\section{Spin-orbit torque efficiency with finite spin-mixing conductance}

A charge current in a heavy metal drives a transverse spin current towards an adjacent insulating magnet. The part that enters the magnet sets the torque. For metal thickness $t$, conductivity $\sigma$, spin diffusion length $\lambda$, spin Hall angle $\theta$ and complex mixing conductance per area $G=G_r+iG_i$, the damping-like and field-like efficiencies are
\begin{equation}
\xi_{DL}+i\,\xi_{FL}=\theta\,\tanh\frac{t}{2\lambda}\;
\frac{2\lambda G}{\sigma+2\lambda G\coth(t/\lambda)} .
\label{eq:main}
\end{equation}
The derivation below fixes every sign and factor of 2 in this formula.

\subsection{Geometry, conventions and premises}

The metal fills $0<z<t$. Its outer surface is at $z=0$, and the magnet begins at $z=t$. The charge current density $J$ flows along $\hat{\mathbf x}$, and $\mathbf p=\hat{\mathbf z}\times\hat{\mathbf x}=\hat{\mathbf y}$. The unit vector $\mathbf m$ points along the magnetization. The elementary charge is $e>0$, so an electron has charge $-e$.

The direction of a spin means the direction of its magnetic moment. An electron with spin direction $\mathbf n$ therefore carries the angular momentum $-(\hbar/2)\mathbf n$.

The premises are:
\begin{enumerate}
\item The state is steady and depends on $z$ alone; $\mathbf m$ is uniform and held fixed while the spin current is calculated.
\item The metal is isotropic and obeys linear spin diffusion with uniform $\sigma$ and $\lambda$. Terms of first order in $\theta$ are kept.
\item No spin current crosses the outer surface.
\item The interface neither relaxes spins nor generates a spin current of its own. The magnet carries no electrons, and its magnetization has fixed length, so it absorbs no spin component along $\mathbf m$.
\item $G_r>0$.
\end{enumerate}

\subsection{Spin transport in the metal}

Take a spin axis and let $\mu_\pm$ be the electrochemical potentials, as energies, of electrons with spin along and against it. Each channel has conductivity $\sigma/2$, so its particle flux along $z$ is $F_\pm=-(\sigma/2e^2)\,\partial_z\mu_\pm$. Define the spin voltage $V=(\mu_+-\mu_-)/e$ and the spin current density in charge units $Q=e(F_+-F_-)$. Diffusion then gives $Q=-(\sigma/2)\,\partial_zV$. Because the metal is isotropic, the same relation holds for each spin axis, and $V$ and $Q$ become vectors in spin space.

The spin Hall effect adds a source. The spin Hall angle is defined, with its sign, by the last term of
\begin{equation}
\mathbf Q(z)=-\frac{\sigma}{2}\,\partial_z\mathbf V+\theta J\,\mathbf p .
\label{eq:Q}
\end{equation}

Spin relaxation supplies the second relation. Let $N$ be the density of states per spin and volume, $D$ the diffusion constant and $\tau$ the spin relaxation time. The excess spin density is $Ne\mathbf V$, and it decays at the rate $Ne\mathbf V/\tau$. In the steady state $\partial_z\mathbf Q=-e^2N\mathbf V/\tau$. The Einstein relation $\sigma/2=e^2ND$ and the definition $\lambda^2=D\tau$ turn this into
\begin{equation}
\partial_z\mathbf Q=-\frac{\sigma}{2\lambda^2}\,\mathbf V .
\label{eq:cont}
\end{equation}
The source in (\ref{eq:Q}) is uniform, so its derivative vanishes inside the metal. Inserting (\ref{eq:Q}) in (\ref{eq:cont}) gives
\begin{equation}
\partial_z^2\mathbf V=\frac{\mathbf V}{\lambda^2},\qquad
\mathbf V(z)=\mathbf A\cosh\frac z\lambda+\mathbf B\sinh\frac z\lambda .
\label{eq:profile}
\end{equation}

\subsection{The metal as a spin-current source}

Write $x=t/\lambda$ and $g=\sigma/(2\lambda)$. The condition $\mathbf Q(0)=0$ reads $-g\mathbf B+\theta J\mathbf p=0$, hence
\begin{equation}
\mathbf B=\frac{\theta J}{g}\,\mathbf p .
\end{equation}
Let $\mathbf V_t=\mathbf V(t)$ be the spin voltage at the magnet. Equation (\ref{eq:profile}) at $z=t$ gives $\mathbf A=(\mathbf V_t-\mathbf B\sinh x)/\cosh x$. The spin current arriving at the magnet is then
\begin{align}
\mathbf Q(t)&=-g\left(\mathbf A\sinh x+\mathbf B\cosh x\right)+\theta J\mathbf p\nonumber\\
&=-g\tanh x\,\mathbf V_t+\theta J\mathbf p\left(\frac{\sinh^2x}{\cosh x}-\cosh x+1\right).
\end{align}
Since $\sinh^2x-\cosh^2x=-1$, the bracket equals $1-1/\cosh x$, and
\begin{equation}
\mathbf Q(t)=\theta J\left(1-\frac1{\cosh x}\right)\mathbf p-s\,\mathbf V_t,
\qquad s=g\tanh x=\frac{\sigma}{2\lambda}\tanh\frac t\lambda .
\label{eq:norton}
\end{equation}
This has the form of a current source with an internal conductance. The first term is the spin current delivered at $\mathbf V_t=0$. The second is the backflow driven by the spins that accumulate at the interface, and $s$ is the spin conductance per area of the metal film.

\subsection{The interface condition}

The interface relates $\mathbf Q(t)$ linearly to $\mathbf V_t$. With $\mathbf m$ as the one distinguished direction in spin space, this relation must commute with rotations about $\mathbf m$. Such a linear map does not mix longitudinal and transverse components, and by premise 4 its longitudinal part is zero. In the plane perpendicular to $\mathbf m$, a real linear map that commutes with all rotations is a combination of the identity and a quarter turn. The two coefficients define $G_r$ and $G_i$:
\begin{equation}
\mathbf Q(t)=G_r\,\mathbf m\times(\mathbf V_t\times\mathbf m)+G_i\,\mathbf m\times\mathbf V_t .
\label{eq:mix}
\end{equation}
The factor 2 in $2\lambda G$ belongs to this definition, in which $G$ multiplies the full splitting $(\mu_+-\mu_-)/e$.

For a vector $\mathbf u$ perpendicular to $\mathbf m$, the operation $\mathcal R\mathbf u=\mathbf m\times\mathbf u$ is a quarter turn and satisfies $\mathcal R^2\mathbf u=-\mathbf u$. Combinations $a+b\mathcal R$ with real $a,b$ therefore add, multiply and invert like complex numbers $a+ib$. With the subscript $\perp$ for the part perpendicular to $\mathbf m$, equation (\ref{eq:mix}) becomes $\mathbf Q(t)=G\,\mathbf V_{t\perp}$, where $i$ stands for $\mathcal R$.

\subsection{Solving for the absorbed spin current}

The transverse part of (\ref{eq:norton}) and the interface condition give
\begin{equation}
G\,\mathbf V_{t\perp}=\theta J\left(1-\frac1{\cosh x}\right)\mathbf p_\perp-s\,\mathbf V_{t\perp}.
\end{equation}
Because $G_r>0$ and $s>0$, the number $G+s$ is nonzero and can be divided out:
\begin{equation}
\mathbf V_{t\perp}=\frac{\theta J\,(1-1/\cosh x)}{G+s}\,\mathbf p_\perp,\qquad
\mathbf Q(t)=\theta J\left(1-\frac1{\cosh x}\right)\frac{G}{G+s}\,\mathbf p_\perp .
\label{eq:divider}
\end{equation}
The longitudinal part of (\ref{eq:norton}) has zero current on its left side. It fixes $\mathbf m\cdot\mathbf V_t$ and contributes nothing to $\mathbf Q(t)$.

Define the efficiencies by
\begin{equation}
\mathbf Q(t)=J\left[\xi_{DL}\,\mathbf m\times(\mathbf p\times\mathbf m)+\xi_{FL}\,\mathbf m\times\mathbf p\right].
\label{eq:def}
\end{equation}
Here $\mathbf m\times(\mathbf p\times\mathbf m)=\mathbf p_\perp$ and $\mathbf m\times\mathbf p=\mathcal R\mathbf p_\perp$. The bracket is thus $(\xi_{DL}+i\xi_{FL})\,\mathbf p_\perp$, and comparison with (\ref{eq:divider}) gives
\begin{equation}
\xi_{DL}+i\xi_{FL}=\theta\left(1-\frac1{\cosh x}\right)\frac{G}{G+s}.
\label{eq:short}
\end{equation}
To reach the form (\ref{eq:main}), use
\begin{equation}
1-\frac1{\cosh x}=\frac{\cosh x-1}{\sinh x}\,\frac{\sinh x}{\cosh x}=\tanh\frac x2\,\tanh x
\end{equation}
and multiply numerator and denominator of $G/(G+s)$ by $2\lambda\coth x$. The denominator becomes $\sigma+2\lambda G\coth x$, and the factor $\coth x$ in the numerator cancels $\tanh x$. This is (\ref{eq:main}).

Multiplying numerator and denominator of $G/(G+s)$ by the complex conjugate of $G+s$ separates the two parts:
\begin{align}
\xi_{DL}&=\theta\left(1-\frac1{\cosh x}\right)\frac{|G|^2+sG_r}{(G_r+s)^2+G_i^2},\label{eq:DL}\\
\xi_{FL}&=\theta\left(1-\frac1{\cosh x}\right)\frac{sG_i}{(G_r+s)^2+G_i^2}.\label{eq:FL}
\end{align}
If the field-like term in (\ref{eq:def}) is written with $\mathbf p\times\mathbf m$ while (\ref{eq:mix}) is kept, $\xi_{FL}$ changes sign. If the order is reversed in both equations, (\ref{eq:main}) keeps its form.

\subsection{From spin current to torque}

Let the magnet have thickness $d$, saturation magnetization $M_s$ and gyromagnetic ratio $\gamma>0$. Its angular momentum per area is $-(M_sd/\gamma)\mathbf m$. The angular momentum arriving per area and time is $-(\hbar/2e)\mathbf Q(t)$. Assume that the magnetization takes up all of it. Then
\begin{equation}
\left.\frac{d\mathbf m}{dt'}\right|_{\rm SOT}=\frac{\gamma\hbar}{2eM_sd}\,\mathbf Q(t),
\end{equation}
where $t'$ is time. A magnetic field acts as $d\mathbf m/dt'=-\gamma\,\mathbf m\times\mathbf B$. The spin-orbit torque therefore equals that of the effective field
\begin{equation}
\mathbf B_{\rm SOT}=\frac{\hbar J}{2eM_sd}\left(\xi_{DL}\,\mathbf m\times\mathbf p-\xi_{FL}\,\mathbf p\right),
\label{eq:B}
\end{equation}
because $-\mathbf m\times(\mathbf m\times\mathbf p)=\mathbf m\times(\mathbf p\times\mathbf m)$ and $-\mathbf m\times(-\mathbf p)=\mathbf m\times\mathbf p$.

\subsection{Consequences}

\textbf{Transparent interface.} For $|G|\to\infty$ at fixed $s$, $G/(G+s)\to1$. Then $\xi_{DL}\to\theta(1-1/\cosh x)$ and $\xi_{FL}\to0$.

\textbf{Weak coupling.} For $|G|\ll s$, the leading term is $\theta\tanh(x/2)\,2\lambda G/\sigma$. By (\ref{eq:FL}) the field-like efficiency is then proportional to $G_i$. If also $|G|^2\ll sG_r$, the damping-like efficiency (\ref{eq:DL}) is proportional to $G_r$.

\textbf{Thick metal.} For $t\gg\lambda$, both $\tanh(x/2)$ and $\coth x$ tend to 1, and the complex efficiency tends to $\theta\,2\lambda G/(\sigma+2\lambda G)$. A thick film does not remove the interface loss.

\textbf{Ratio of the two torques.} Equations (\ref{eq:DL}) and (\ref{eq:FL}) give
\begin{equation}
\frac{\xi_{FL}}{\xi_{DL}}=\frac{sG_i}{|G|^2+sG_r}.
\label{eq:ratio}
\end{equation}
For $G_i\neq0$ its magnitude grows with $s$, hence with $t$, and stays below $|G_i|/G_r$.

\textbf{Matching.} At fixed $x$ and $G$ with $G_i\ne0$, the derivative of $s/[(G_r+s)^2+G_i^2]$ with respect to $s$ has the sign of $|G|^2-s^2$. The magnitude of the field-like efficiency is therefore largest at $s=|G|$.

\textbf{Source of the angular momentum.} Integrating (\ref{eq:cont}) over the film with $\mathbf Q(0)=0$ gives
\begin{equation}
\mathbf Q(t)=-\frac{\sigma}{2\lambda^2}\int_0^t\mathbf V\,dz .
\label{eq:balance}
\end{equation}
The spin current into the magnet is balanced by spin relaxation in the metal. In the limit $\lambda\to\infty$ at fixed $t$, $\sigma$ and $G$, equation (\ref{eq:main}) gives zero torque, in accord with this balance.

\subsection{Numerical illustration: a model bilayer of the Pt/yttrium iron garnet kind}

The model is a spin Hall metal on an insulating magnet. The metal is 4 nm thick, the magnet 10 nm, and the current density is 0.1 A/\textmu m$^2$. The assumed parameters are $\theta=$ 0.1, $\lambda=$ 1.5 nm, $\sigma=$ 4 S/\textmu m, $G_r=$ 400 S/\textmu m$^2$, $G_i=$ 40 S/\textmu m$^2$ and $M_s=$ 140 kA/m. The results belong to this model.

The dimensionless coupling $2\lambda G/\sigma$ has real part 0.300 and imaginary part 0.0300. The thickness factors are $\tanh(t/2\lambda)=$ 0.870 and $\coth(t/\lambda)=$ 1.010. Equation (\ref{eq:main}) then gives
\begin{center}
\begin{tabular}{ll}
damping-like efficiency $\xi_{DL}$ & 0.0201\\
field-like efficiency $\xi_{FL}$ & 0.00154\\
ratio $\xi_{FL}/\xi_{DL}$ & 0.0766\\
upper bound $G_i/G_r$ of the ratio & 0.100\\
transparent-interface value $\theta(1-1/\cosh x)$ & 0.0862
\end{tabular}
\end{center}

For $\mathbf m$ perpendicular to $\mathbf p$, the two terms of (\ref{eq:B}) have magnitudes of 0.472 mT (damping-like) and 0.0361 mT (field-like).

The interface passes a fraction 0.233 of the damping-like torque of a transparent one. Interpreting this $\xi_{DL}$ with the transparent-interface formula would return an apparent spin Hall angle of 0.0233 in place of the assumed 0.1.

The damping-like efficiency at finite mixing conductance is compared here with that of a transparent interface, as a function of the metal thickness $t$. The finite-conductance curves are for the model's $G$, with $G_r=$ 400 S/\textmu m$^2$ and $G_i=$ 40 S/\textmu m$^2$, and for $5G$; all curves have $\theta=$ 0.1 and $\lambda=$ 1.5 nm, and $\sigma=$ 4 S/\textmu m. Each curve rises with $t$ and levels off, but the gap to the transparent interface remains in thick films and is smaller for $5G$ than for $G$.

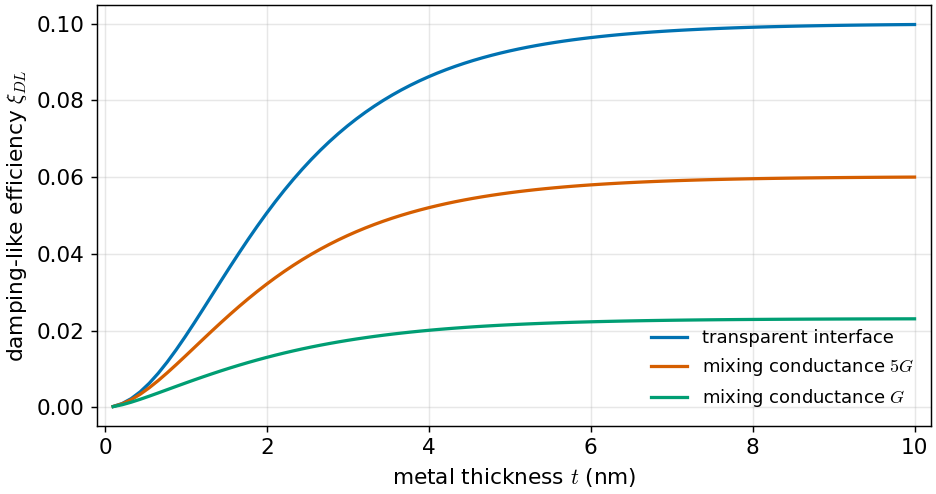

